Dear colleague,

Here are the limits and scaling of the mapping Hamiltonian for a model semiconductor defect: an orbital doublet coupled linearly to one doubly degenerate harmonic vibration, with no other interaction (the E × e Jahn–Teller model).

1. The mapping

Take nuclear coordinates R, momenta P, mass M and a real symmetric potential matrix V(R) in an R-independent electronic basis. Give each state n an oscillator aₙ = (xₙ + ipₙ)/√2, with dimensionless variables obeying [xₙ, pₘ] = iδₙₘ, and replace |n⟩⟨m| by

aₙ†aₘ = ½(xₙxₘ + pₙpₘ − δₙₘ) + (i/2)(xₙpₘ − xₘpₙ).

The antisymmetric part drops out of the sum with V, leaving the Meyer–Miller–Stock–Thoss Hamiltonian

H = P²/2M + ½ Σₙₘ Vₙₘ(R)(xₙxₘ + pₙpₘ − δₙₘ).   (1)

It conserves N = Σₙ aₙ†aₙ. For N = 1, aₙ†aₘ moves the single quantum from m to n just as |n⟩⟨m| does, so (1) is exact in that subspace.

In the coherent-state path integral I adopt symmetric ordering, so the classical Hamiltonian is (1) with x and p as numbers. With cₙ = (xₙ + ipₙ)/√2 it reads P²/2M + c†Vc − ½ tr V. The action ∫(P·dR/dt + iħc†dc/dt − H)dt is stationary when

iħ dc/dt = Vc,   M d²R/dt² = −∂H/∂R.   (2)

The populations are wₙ = (xₙ² + pₙ² − 1)/2 = |cₙ|² − ½. I fix their conserved sum N at 1.

2. Dimensional analysis

Let σ₁, σ₂, σ₃ be the Pauli matrices z, x, y, in that order. With R = (X, Y), frequency ω and coupling κ,

V = ½Mω²R² + κ(Xσ₁ + Yσ₂).

The four constants M, ω, κ, ħ involve three dimensions and leave one pure number,

g = κℓ/ħω,   where ℓ = √(ħ/Mω).

Use q = R/ℓ with conjugate momentum Π, time τ = ωt and energy h = H/ħω. Treating q as a vector with zero third component,

h = ½(Π² + q²) + g q·s,   ds/dτ = 2g q × s.   (3)

Quantum mechanically s is σ. Classically s = c†σc, and its length is c†c = N + 1 = 2. Both versions conserve j = L + s₃/2, where L = q₁Π₂ − q₂Π₁.

With ρ = |q|, the eigenvalues of V/ħω form two sheets, ρ²/2 ± gρ. The lower has a circular trough of radius R₀ = gℓ and depth E_JT = g²ħω/2. The gap there is 4E_JT.

3. Weak coupling

The canonical transformation generated by G = −gΠ·s cancels the term W = g q·s and leaves ½{W, G} at second order. The Poisson brackets {s₁, s₂} = 2s₃ (and cyclic) give, in the new variables,

h = ½(Π² + q²) − g²s₃L − ½g²(s₁² + s₂²) + ….   (4)

Commutators give the same expression. Energies are even in g, because q → −q reverses its sign.

For the quantum problem σ₁² + σ₂² = 2. With ν vibrational quanta and g²(ν + 1) ≪ 1, the levels are ν + 1 − g²(1 + σ₃L). Let Δ be the distance from the lowest j = 1/2 level (ν = 0) to the lowest j = 3/2 level (ν = L = σ₃ = 1). Then

Δ/ħω = 1 − g² + O(g⁴).   (5)

Classically, populations 1 and 0 in the eigenstates of σ₃ mean s₃ = 1 and s₁² + s₂² = 3. By (4), the two circular vibrations have frequencies 1 ∓ g², matching the quantum spacings. The constant shift, however, is −3g²/2 instead of −g².

4. Strong coupling

With polar angle φ, write the wavefunction as ρ^(−1/2) exp[i(j − σ₃/2)φ] times a radial spinor; it is single-valued for half-odd j. The radial Hamiltonian is

h = −½ d²/dρ² + ρ²/2 + gρσ₁ + (j² − jσ₃)/2ρ².

Take g ≫ 1 at fixed j, and put ρ = g + ξ on the lower sheet, σ₁ = −1. The radial ground state has ⟨ξ²⟩ = ½, so ⟨1/ρ²⟩ = 1/g² + 3/(2g⁴) + …. The σ₃ term couples the sheets with strength j/2g² across a gap 2g², and so enters at order g⁻⁶. The centrifugal displacement j²/g³ changes the energy at that order too. The levels are therefore

½ − g²/2 + j²/(2g²) + 3j²/(4g⁴) + O(g⁻⁶),

and

Δ/ħω = 1/g² + 3/(2g⁴) + O(g⁻⁶).   (6)

Classically s precesses about q at the rate 2gρ. When this is fast compared with the nuclear motion, the transverse part of s averages out of the force. The radial component is then an adiabatic invariant equal to w₊ − w₋, the population difference between upper and lower sheets. The nuclei feel the potential

ρ²/2 + gρ(w₊ − w₋).

The choice w₊ = 0, w₋ = 1 reproduces the trough. But |s| = 2 also admits w₊ = −½, w₋ = 3/2, with a minimum at radius 2R₀ and energy −4E_JT. The quantum energy is bounded below by −E_JT, so the classical phase space reaches 3E_JT beneath that bound.

5. The crossover in coupling

The leading terms of (5) and (6) meet at g = 1, where E_JT = ħω/2. To bridge them, introduce circular vibrational quanta through q₁ + iq₂ = b₊† + b₋. The states of given j > 0 then form a chain k = 0, 1, 2, …, with diagonal elements j + ½ + k. The element joining k to k + 1 is g√(j + (k + 1)/2) for even k and g√((k + 1)/2) for odd k. Diagonalising 50 states per chain gives Δ/ħω:

g² = 0.1:  chain 0.918, expansion (5) 0.900
g² = 1:  chain 0.611, at the crossover
g² = 4:  chain 0.286, expansion (6) 0.344
g² = 16:  chain 0.0684, expansion (6) 0.0684

You can distinguish the regimes by changing the mass. At fixed Mω² and κ, E_JT is unchanged and g² ∝ √M. Thus Δ ≈ ħω ∝ 1/√M at weak coupling, whereas Δ ≈ ħ²/(MR₀²) ∝ 1/M at strong coupling.

The coupling g² alone fixes Δ/ħω, and the logarithmic plot compares the four chain values, and that of the model defect of section 7 at g² = 5.53, with the leading terms 1 and 1/g² of (5) and (6). Where these terms meet, at g = 1, the chain gives only 0.611, so the true crossover is rounded. The strong-coupling points lie above the 1/g² line and approach it as g grows, in keeping with the positive correction in (6).

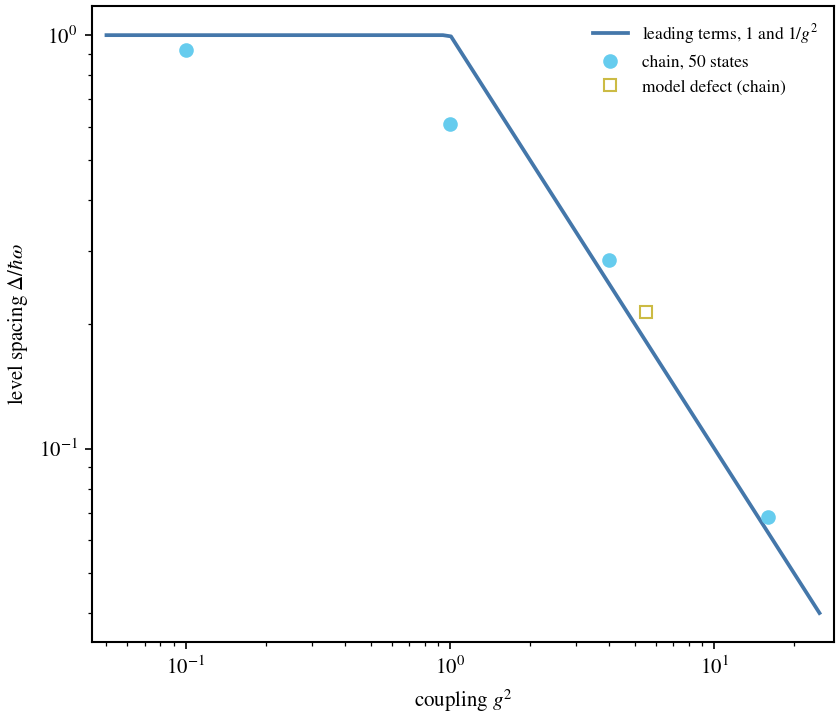

6. Slow and fast motion

Prescribe a circular path of radius ρ and reduced speed u, with angular velocity Ω = u/ρ. In the co-rotating frame, (2) becomes i dc/dτ = (gρσ₁ − Ωσ₃/2)c. Rabi's formula gives the quantum probability of transfer from the lower to the upper sheet:

f = f_max sin²(gρτ√(1 + η²)),   f_max = η²/(1 + η²),   η = u/(2gρ²).   (7)

For slow motion f_max = η² − η⁴ + …, and for fast motion f_max = 1 − 1/η² + …. The crossover η = 1 lies at the radius ρ* = √(u/2g).

Temperature supplies a second pure number, θ = k_BT/ħω. Taking the classical equipartition speed u = √θ gives η = √θ/(2g³) in the trough.

Now start the mapping variables on the lower sheet, |c₋|² = 3/2 and |c₊|² = ½, with a uniformly random relative phase. They evolve with the same unitary matrix as the quantum amplitudes, so

w₊ = f + √(3f(1 − f)) cos χ,   (8)

with χ uniformly distributed. On this prescribed path the mean is f at any speed, and the variance is 3f(1 − f)/2. Some trajectories have negative populations whenever 0 < f < 3/4. For small η the signal scales as η² but the scatter as η. A relative standard error r requires 3(1 − f)/(2fr²) independent trajectories.

7. Numbers for the model defect

I assume M = 28 amu, ħω = 30 meV and κ = 1 eV/Å; all that follows belongs to this model. Then ℓ = 0.0705 Å and g = 2.35, on the strong-coupling side of the crossover at κ = 0.425 eV/Å.

The trough has radius 0.166 Å and depth 82.9 meV. The classical minimum lies 249 meV below it. The chain gives Δ = 6.41 meV, and (6) gives 6.90 meV. Raising the mass to 30 amu lowers the chain value by 6.59 percent, against 6.67 percent from the leading 1/M law.

At T = 300 K, above Δ/k_B = 74.4 K, we have θ = 0.862. A circle in the trough then has η = 0.0357 and f_max = 0.00127. At the same speed the crossover radius is ρ*ℓ = 0.0313 Å, where the lower sheet stands 54.6 meV above the trough.

In the trough the root-mean-square scatter of w₊ at maximum transfer is 0.0437, larger than its mean. To obtain f_max with a relative standard error of 0.1, you would need about 1.2 × 10⁵ trajectories.

Yours sincerely